# Inferring a pairing model from real CCD data and locating its complex solution

**Lecturer:** Take a model of $\Omega$ equivalent bonds holding $\Omega$ electron pairs. The bonding orbitals form a lower level and the antibonding orbitals an upper one. Each orbital is empty or doubly occupied, which defines the seniority-zero space. With $P_p^\dagger$ creating a pair in orbital $p$,

$$H=\Delta\,\hat N-G\sum_{p,q}P_p^\dagger P_q .$$

Here $\hat N$ counts the upper pairs, $\Delta>0$ is the pair gap, and $p$ and $q$ run over all $2\Omega$ orbitals. For the bonds we take repulsion, $G=-g<0$.

A coupled-cluster doubles (CCD) calculation on the filled lower level yields a correlation energy $E_c$ and a common pair amplitude $t$. The second-order energy $E_2$ refers to $\Delta\,\hat N$ as the unperturbed Hamiltonian. These values are made for the exercise, each uncertain by half a unit of its last digit.

| Quantity | Value | Error bound |
|---|---|---|
| $E_2$ in eV | −2.70 | 0.005 |
| $E_c$ in eV | −1.53 | 0.005 |
| $t$ | −0.0462 | 0.00005 |

Find $\Omega$, $g$ and $\Delta$, and then the attraction at which CCD turns complex.

**Student:** How can repulsive data know about a failure at attractive coupling? And why should one amplitude be enough?

**Lecturer:** One equation covers both signs. The Hamiltonian and the reference are unchanged by permutations within a level, so we seek a cluster operator with that symmetry: $T=tA$, with $A=\sum_{u,l}P_u^\dagger P_l$ summed over upper orbitals $u$ and lower orbitals $l$.

Let $|n\rangle$ be the normalized symmetric state with $n$ pairs promoted. Adding a pair symmetrically to a level that holds $k$ pairs gives a factor $\sqrt{(k+1)(\Omega-k)}$. Hence $A|n\rangle=(n+1)(\Omega-n)|n+1\rangle$. With energies measured from the reference value $-G\Omega$, the matrix of $H$ is tridiagonal:

$$H_{nn}=n\Delta-2Gn(\Omega-n),\qquad H_{n+1,n}=H_{n,n+1}=-G(n+1)(\Omega-n).\tag{1}$$

The CCD state is

$$e^T|0\rangle=|0\rangle+\Omega t\,|1\rangle+\Omega(\Omega-1)t^2|2\rangle+\dots$$

Set the projections of $(H-E_c)e^T|0\rangle$ on $\langle0|$ and $\langle1|$ to zero. With $B=\Delta-2G(\Omega-1)$, they give

$$E_c=-G\Omega^2t,\qquad -G\Omega+B\Omega t-2G\Omega(\Omega-1)^2t^2=E_c\,\Omega t .$$

Eliminating $E_c$ leaves

$$-G+Bt-Ga\,t^2=0,\qquad a=\Omega^2-4\Omega+2.\tag{2}$$

**Student:** That has two roots, and I see no reason for either to be real.

**Lecturer:** We take the root that vanishes with $G$,

$$t=\frac{2G}{B+\sqrt D},\qquad D=B^2-4aG^2.\tag{3}$$

Since $(\Omega-1)^2-a=2\Omega-1$, repulsion gives

$$D=\Delta^2+4(\Omega-1)g\Delta+4(2\Omega-1)g^2>0,\tag{4}$$

so $t$ is real for every $g$. For $\Omega\le3$ we have $a<0$, and $D$ is positive for attraction too. For $\Omega\ge4$ we have $a>0$ and $D=\Delta^2(1-G/G_c)(1-G/G_+)$, where

$$G_c=\frac{\Delta}{2(\Omega-1+\sqrt a)},\qquad G_+=\frac{\Delta}{2(\Omega-1-\sqrt a)}.\tag{5}$$

The amplitude is complex for $G_c<G<G_+$.

**Student:** So $G_c$ is an accident of a quadratic.

**Lecturer:** Compare it with the onset of BCS pairing. The single-electron levels lie at $\pm\Delta/4$ from the chemical potential. Without self-energy shifts and at vanishing order parameter, the gap equation reads $1=2\Omega G/(\Delta/2)$, so its threshold is $\Delta/(4\Omega)$. The ratio of $G_c$ to this threshold is $2\Omega/(\Omega-1+\sqrt a)$, which tends to 1 as $\Omega\to\infty$.

**Student:** But (5) needs $\Omega$, and I cannot separate that from $g$ in $E_c$.

**Lecturer:** Use $E_2=-H_{10}^2/\Delta=-g^2\Omega^2/\Delta$. Put $x=-t>0$, so that $E_c=-g\Omega^2x$. The ratio $r=E_c/E_2$ then equals $x\Delta/g$, and (2) turns it into

$$r=f(x)\equiv1-2(\Omega-1)x+ax^2=[1-(\Omega-2)x]^2-2x(1+x).$$

Both energy parameters have dropped out, and

$$\Omega=2+\frac{1\mp s}{x},\qquad s=\sqrt{r+2x(1+x)}.\tag{6}$$

The data give $r=0.567$ and $s=0.814$.

**Student:** Then I get $\Omega=6.02$ or $\Omega=41.3$. You can't just pick the one you like.

**Lecturer:** The branch decides. For repulsion, (3) implies $ax^2<1$: this is immediate for $a<0$, and for $a>0$ it follows from $ax^2<4ag^2/B^2<1$. The plus sign in (6) gives $ax^2=1+2s+r+2x>1$, so it belongs to the other root of (2).

**Student:** The remaining value still isn't an integer.

**Lecturer:** Carry the rounding through. Differentiating (6) with the minus sign gives

$$d\Omega=-\frac{dr}{2sx}-\left[\frac{1-s}{x^2}+\frac{1+2x}{sx}\right]dx .$$

We use first-order worst-case bounds, adding the magnitudes of the contributions. Write $\epsilon_2$, $\epsilon_c$ and $\epsilon_x$ for the relative error bounds of $E_2$, $E_c$ and $x$. Then $\delta r=r(\epsilon_2+\epsilon_c)$. The energies contribute 0.039 to $\delta\Omega$ and the amplitude contributes 0.0058, so

$$\Omega=6.02\pm0.04.$$

This interval contains a single integer, $\Omega=6$, for which $a=14$. With $\Omega$ fixed, $E_c$ and $x$ determine the rest:

$$g=\frac{|E_c|}{\Omega^2x},\qquad \Delta=\frac{g\,f(x)}{x}.\tag{7}$$

**Student:** And I suppose both are as accurate as the data.

**Lecturer:** Take logarithmic derivatives. Because $f-xf'=1-ax^2$,

$$d\ln g=d\ln|E_c|-d\ln x,\qquad d\ln\Delta=d\ln|E_c|-(1+\kappa)\,d\ln x,$$

$$\kappa=\frac{1-ax^2}{f(x)}=\frac{\sqrt D}{\Delta}.$$

The last equality follows from (7) and from $B=g(1/x+ax)$, which is (2) for repulsion. So the discriminant that vanishes at $G_c$ also sets the amplification of the amplitude's error. Here $\kappa=1.71$. With $\delta g/g=\epsilon_c+\epsilon_x$ and $\delta\Delta/\Delta=\epsilon_c+(1+\kappa)\epsilon_x$, we obtain

$$g=(0.920\pm0.004)\ \text{eV},\qquad \Delta=(11.31\pm0.07)\ \text{eV}.$$

By (5), $G_c$ has the same relative error as $\Delta$:

$$G_c=(0.647\pm0.004)\ \text{eV}.$$

The complex interval ends at $G_+=4.49$ eV, and the BCS threshold is 0.471 eV.

**Student:** Wouldn't stretched bonds, with their larger amplitude, give a better gap?

**Lecturer:** Represent stretching by lowering $\Delta$ at fixed $g$. Equation (4) shows that $\kappa$ then increases, approaching $2\sqrt{2\Omega-1}\,g/\Delta$ as $\Delta\to0$. At fixed relative errors in the data, the relative error of the gap obtained from (7) grows without bound. Using $E_2$ as well gives $\Delta=E_c^2/(\Omega^2x^2|E_2|)$, whose relative error $2\epsilon_c+2\epsilon_x+\epsilon_2$ is unchanged by stretching.

**Student:** Suppose I reverse the sign of the interaction. Does the system really acquire a complex energy?

**Lecturer:** The matrix (1) is real and symmetric, so its eigenvalues are real. At the central parameter values and $G=-g$, its lowest eigenvalue is −1.54 eV, against the CCD value of −1.53 eV. At $G=+g$ it is −8.79 eV. That coupling lies between $G_c$ and $G_+$, where CCD gives

$$E_c=-\frac{\Omega^2}{2a}\left(B\pm i\sqrt{-D}\right)=(−2.71\mp8.43\,i)\ \text{eV}.$$

The imaginary part therefore comes from restricting $T$ to doubles.

The plot below follows the CCD energy and the lowest eigenvalue of (1) from repulsion to attraction, at fixed $\Omega=6$ and $\Delta=11.31$ eV. The two nearly coincide for the repulsive couplings shown and for weak attraction, but CCD falls below the eigenvalue as $G$ approaches $G_c=0.647$ eV. There its real part turns upward at a cusp and its imaginary part sets in, while the eigenvalue continues smoothly downward.

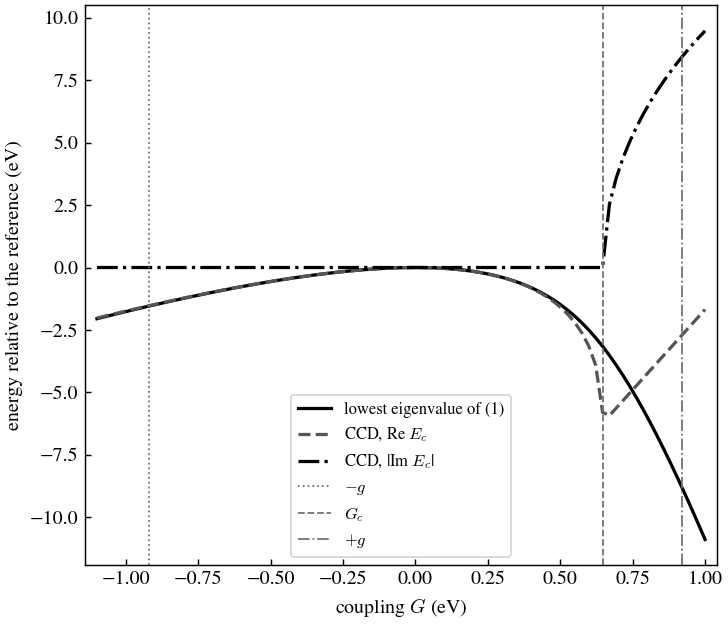

**Student:** My bonds are repulsive, though. For them $G_c$ is irrelevant.

**Lecturer:** It limits the power series of their CCD energy. Regard (3) as a function of complex $G$ at fixed $\Delta$. In the disc $|G|<G_c$ the discriminant has no zero. The denominator has none either, since that would require $aG^2=0$, and at $G=0$ it equals $2\Delta$. At $G_c$ there is a square-root branch point. The power series of the CCD energy in $G$ thus has radius of convergence $G_c$, whichever sign $G$ has.

In the ratio that decides convergence, $E_c$ cancels:

$$\frac{g}{G_c}=\frac{2(\Omega-1+\sqrt a)\,x}{f(x)}=1.422\pm0.003,$$

with relative error $\kappa\epsilon_x$. The whole interval lies above 1, so the series diverges for your bonds although their CCD solution is real.

**Student:** Then $E_2$ is the first term of a divergent series, and you used it as data.

**Lecturer:** It entered through its definition, $E_2=-g^2\Omega^2/\Delta$, which holds at any coupling. The values of $E_c$ and $t$ entered through the closed equation (2). No step from the data to $\Omega$, $g$ and $\Delta$ required summing the series.